# How precisely a normalised interwafer map fixes reactivity

**"The rate follows $I_0$."** Model phosphine-doped polysilicon growth by one depositing species with continuum diffusivity $D$ and first-order rate constant $k$ on both faces of a gap $w$. The phosphine effect is contained in a uniform $k$. With concentration $C$ uniform across the gap, no gas-phase source and no net flow,

$$\frac{Dw}{r}\frac{d}{dr}\left(r\frac{dC}{dr}\right)=2kC .$$

With $\rho=r/R$, the regular solution gives $G=A\,I_0(\phi\rho)$, where $\phi^2=2kR^2/(Dw)$.

**"Shape gives $k/D$."** The four quantities $k,D,w,R$ form two dimensionless groups, $\phi^2$ and $w/R$; the gap-averaged balance retains $\phi^2$. Multiplying $k$ and $D$ by the same factor leaves the shape unchanged. Known $w$ and $R$ therefore yield $k/D$, with the same relative error as $\phi^2$.

**"The scale is unknown."** Let $\ln G$ carry independent errors of standard deviation $s$, the relative noise to first order. Normalisation shifts $\ln G$ by a constant, which the fitted $\ln A$ absorbs. Linearised least squares then gives the relative standard error of $\phi^2$:

$$\varepsilon=\frac{2s}{\phi\sqrt{N\,\mathrm{Var}\,S}},\qquad S=\rho\,\frac{I_1(\phi\rho)}{I_0(\phi\rho)} .$$

The variance is an area average, so $u=\rho^2$ is uniform on $[0,1]$.

**"$\phi$ is small."** Here $S=\phi u/2-\phi^3u^2/16+\dots$. Since $\mathrm{Var}\,u=\mathrm{Cov}(u,u^2)=1/12$,

$$\varepsilon=\frac{8\sqrt3\,s}{\phi^2\sqrt N}\left(1+\frac{\phi^2}{8}+\dots\right).$$

**"$\phi$ is large."** Away from the centre, $S=\rho-1/(2\phi)-1/(8\phi^2\rho)+\dots$. With $\mathrm{Var}\,\rho=1/18$ and $\mathrm{Cov}(\rho,1/\rho)=-1/3$,

$$\varepsilon=\frac{6\sqrt2\,s}{\phi\sqrt N}\left(1-\frac{3}{4\phi^2}+\dots\right).$$

The central region $\rho\lesssim1/\phi$ has area fraction of order $\phi^{-2}$ and an $S$ error of order $\phi^{-1}$, so it enters the variance at order $\phi^{-3}$, beyond the correction shown.

**"Where is the crossover?"** The leading forms meet at $\phi^2=8/3$, hence at $w=3kR^2/(4D)$ or $R=\sqrt{4Dw/(3k)}$.

$\phi^2$ is varied in the plot of $\varepsilon\sqrt N/s$, a combination that depends on no other parameter. The full area variance follows the small-$\phi$ form on the left and approaches the shallower large-$\phi$ form on the right. Where the two leading forms meet, the full error lies above both, so the crossover is a gradual bend.

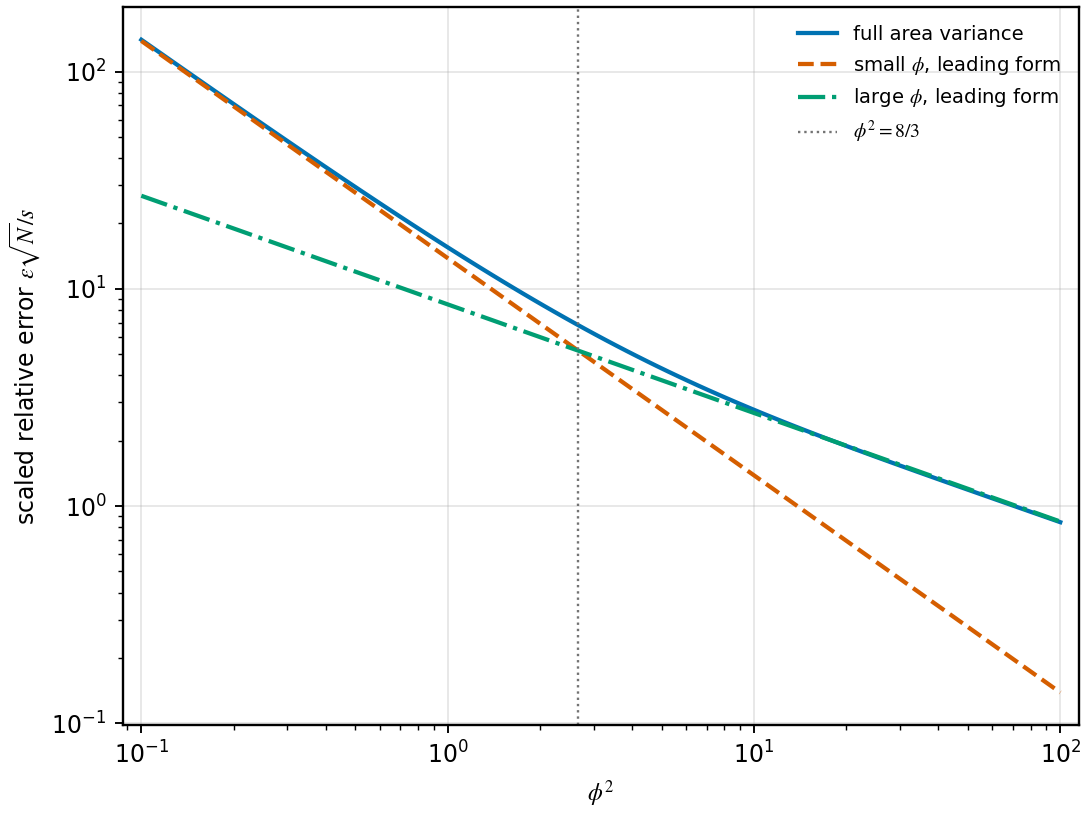

| Varied alone | $\phi^2\ll8/3$ | $\phi^2\gg8/3$ |
|---|---|---|
| $k$ | $\varepsilon\propto k^{-1}$ | $\varepsilon\propto k^{-1/2}$ |
| $D$ or $w$ | $\varepsilon\propto D,\,w$ | $\varepsilon\propto D^{1/2},\,w^{1/2}$ |
| $R$ | $\varepsilon\propto R^{-2}$ | $\varepsilon\propto R^{-1}$ |

**"$N$ points, noise $s$."** In both regimes $\varepsilon\propto s/\sqrt N$. For points at equal-area midpoints $u_i=(i-\tfrac12)/N$, $\mathrm{Var}\,u=(1-N^{-2})/12$. At small $\phi$ this multiplies $\varepsilon$ by $1+1/(2N^2)+\dots$ for large $N$. The error equals the signal when $\phi^2=8\sqrt3\,s/\sqrt N$, an edge excess $\phi^2/4=2\sqrt3\,s/\sqrt N$.

**"A measurable edge excess."** Take a model map with $R=$ 100 mm, $w=$ 5 mm, $N=$ 49, $s=$ 1% and an underlying edge-to-centre excess of 8%. Solving $I_0(\phi)-1=$ 8% gives:

| Quantity | Value |
|---|---|
| $\phi^2$ | 0.314 |
| $k/D$ | 0.0784 m⁻¹ |
| $\varepsilon$, leading form | 6.31% |
| $\varepsilon$, with correction | 6.56% |
| $\varepsilon$, full area variance | 6.55% |
| Edge excess at $\varepsilon=1$, leading form | 0.495% |
| Crossover gap at fixed $k/D$, $R$ | 0.588 mm |
| Crossover radius at fixed $k/D$, $w$ | 292 mm |

An assumed $D=$ 1000 cm²/s converts the ratio to $k=$ 0.784 cm/s. Doubling the assumed $D$ doubles this $k$ and leaves the fitted map unchanged.